Extrinsic donor diffusivity with the field factor

Student: Phosphorus sits on a lattice site as D⁺. Why can't I use Fick's law with one constant diffusivity in germanium-rich SiGe?

Lecturer: In the vacancy model, D⁺ moves when a vacancy pairs with it, and the supply of suitably charged vacancies depends on the electron density n. Let C be the density of active donors D⁺ and nᵢ the intrinsic carrier density at the anneal temperature. Define the effective diffusivity by J = −D_eff ∂C/∂x, where J is the donor flux, positive along +x. I claim

D_eff = Dᵢ (n/nᵢ)² [1 + C/√(C² + 4nᵢ²)],

where Dᵢ is the diffusivity in the intrinsic limit C → 0.

Student: On what premises?

Lecturer: Five.

(1) Temperature, composition and stress are uniform. The intrinsic density, the reaction constants and the pair diffusivity D_P are therefore uniform, and I take them as independent of doping.

(2) Donors move only as singly negative pairs (DV)⁻. An isolated D⁺ is immobile.

(3) The reactions V⁰ + 2e⁻ ⇌ V²⁻ and D⁺ + V²⁻ ⇌ (DV)⁻ are in local equilibrium, and all defects are dilute. Neutral vacancies have their thermal equilibrium concentration everywhere.

(4) Electrons and holes are nondegenerate and in equilibrium, with one flat Fermi level. Hence np = nᵢ².

(5) The crystal is locally neutral, and the charge on vacancies and pairs is left out of the balance. Hence n = p + C.

Student: I object to the third premise. Doping shifts the Fermi level, so it should change the neutral vacancies too.

Lecturer: Forming V⁰ exchanges no electron with the Fermi sea, so the Fermi level does not enter its formation free energy. With premise (1), its equilibrium concentration is the same at every point. The charged vacancies do respond. Mass action for the first reaction gives

[V²⁻] = K₂ [V⁰] n².

Dividing by the same relation at n = nᵢ removes the constants:

[V²⁻] = [V²⁻]ᵢ (n/nᵢ)².

Mass action for the second reaction gives the pair density P:

P = K₁ C [V²⁻] = f C (n/nᵢ)², with f = K₁ [V²⁻]ᵢ.

The number f is the ratio P/C at n = nᵢ, and it is uniform.

Student: Then I multiply by D_P, differentiate P, and I'm done.

Lecturer: Not yet. The pair carries charge −1, and a doping gradient creates an electric field. Let φ be the electrostatic potential, q > 0 the elementary charge, and ψ = qφ/(k_BT). For dilute particles of charge number z, diffusion and drift together, with the Einstein relation for the mobility, give

J = −D_P (∂P/∂x + z P ∂ψ/∂x).

A flat Fermi level and Boltzmann statistics give n = nᵢ exp(ψ), with φ = 0 where n = nᵢ. So ∂ψ/∂x = ∂ln n/∂x. Setting z = −1,

J = −D_P (∂P/∂x − P ∂ln n/∂x).

Student: Now I really push back. That minus sign says the field works against diffusion. How can a "field factor" then speed the donors up?

Lecturer: Your reading of the sign is right. Suppose C falls along +x. Then n falls too, and the field E = −∂φ/∂x = −(k_BT/q) ∂ln n/∂x points along +x. It pushes a negative pair back toward the heavily doped side. But look at what the pair gradient contains. From P = f C (n/nᵢ)²,

∂P/∂x = f (n/nᵢ)² (∂C/∂x + 2C ∂ln n/∂x).

The 2 comes from the two electrons on the vacancy. Drift subtracts one of these two terms:

J = −D_P f (n/nᵢ)² (∂C/∂x + 2C ∂ln n/∂x − C ∂ln n/∂x)
  = −D_P f (n/nᵢ)² (∂C/∂x + C ∂ln n/∂x).

One positive term survives. The enhancement in the bracket is thus the pair-density gradient less the opposing drift.

Student: You still have n in there, and I want C.

Lecturer: Use premises (4) and (5). Substituting p = nᵢ²/n into n = p + C gives

n² − Cn − nᵢ² = 0.

The product of the two roots is −nᵢ², so exactly one is positive:

n = [C + √(C² + 4nᵢ²)]/2.

Write S = √(C² + 4nᵢ²). Then dS/dC = C/S, and

dn/dC = (1 + C/S)/2 = (S + C)/(2S) = n/S.

Therefore d ln n/dC = 1/S, and the chain rule gives ∂ln n/∂x = (1/S) ∂C/∂x. Inserting this,

J = −D_P f (n/nᵢ)² [1 + C/S] ∂C/∂x.

Student: And the constant in front?

Lecturer: Let C → 0. Then n → nᵢ and C/S → 0, so the coefficient of −∂C/∂x becomes D_P f. That is the intrinsic donor diffusivity, Dᵢ = D_P f. Comparing with the definition of D_eff,

D_eff = Dᵢ (n/nᵢ)² [1 + C/√(C² + 4nᵢ²)].

Student: How far can the bracket go?

Lecturer: Its derivative with respect to C is 4nᵢ²/S³, which is positive, so it rises steadily. It starts at 1 for C → 0 and tends to 2 for C/nᵢ → ∞. In that second limit n/C → 1, so D_eff approaches 2Dᵢ (C/nᵢ)².

The full curve rises smoothly from near the intrinsic limit and joins the line 2(C/nᵢ)² from above. It shows D_eff/Dᵢ against C/nᵢ on logarithmic axes; no other parameter enters this ratio.

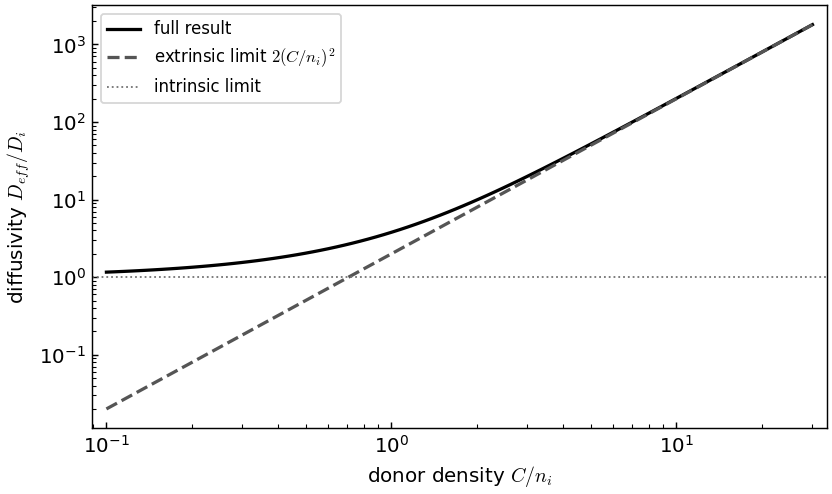

Student: I've met the same bracket for a positive ion drifting in its own field. Have you smuggled that in?

Lecturer: Test it by changing the pair. Let the vacancy carry charge −m, so the pair carries z = 1 − m and P is proportional to C nᵐ. The diffusion term then contributes m C ∂ln n/∂x, and drift contributes (1 − m) C ∂ln n/∂x. Their sum is C ∂ln n/∂x for every m. The bracket is therefore the same, while the prefactor becomes (n/nᵢ)ᵐ. A positive pair has m = 0 and gets its enhancement from drift. Our negative pair has m = 2 and gets it from the density gradient, less the drift.

Student: Can I check the final formula without going through the square root?

Lecturer: Yes. Put r = n/nᵢ. Neutrality gives C/nᵢ = r − 1/r. Also S = 2n − C, so S/nᵢ = r + 1/r. The bracket becomes

1 + (r − 1/r)/(r + 1/r) = 2r²/(r² + 1),

and hence

D_eff/Dᵢ = 2r⁴/(r² + 1).

At r = 1 this equals 1, as it must.

Student: Then give me numbers for phosphorus.

Lecturer: Take a model layer of uniform germanium-rich SiGe at 873 K, with active phosphorus density C = 5 × 10¹⁸ cm⁻³. At the point considered, let C fall along +x with slope ∂C/∂x = −C/L, where L = 50 nm. I assume nᵢ = 10¹⁸ cm⁻³ and Dᵢ = 3 × 10⁻¹⁶ cm²/s, so the results belong to this model.

First, the electron density:

n = 5.19 × 10¹⁸ cm⁻³, so n/nᵢ = 5.19 and (n/nᵢ)² = 27.0.

Next, the bracket:

C/S = 0.928, so 1 + C/S = 1.93.

Together they give

D_eff/Dᵢ = 52.0 and D_eff = 1.56 × 10⁻¹⁴ cm²/s.

Student: And my opposing field?

Lecturer: For this slope, E = (k_BT/q)(C/S)/L = 14.0 kV/cm, pointing toward the lightly doped side. The two parts of the donor flux are

diffusion of pairs: Dᵢ (n/nᵢ)² (1 + 2C/S) C/L = 2.31 × 10¹⁰ cm⁻² s⁻¹,
drift of pairs: −Dᵢ (n/nᵢ)² (C/S) C/L = −7.51 × 10⁹ cm⁻² s⁻¹.

Their sum is J = 1.56 × 10¹⁰ cm⁻² s⁻¹, directed toward the lightly doped side, and it equals D_eff C/L.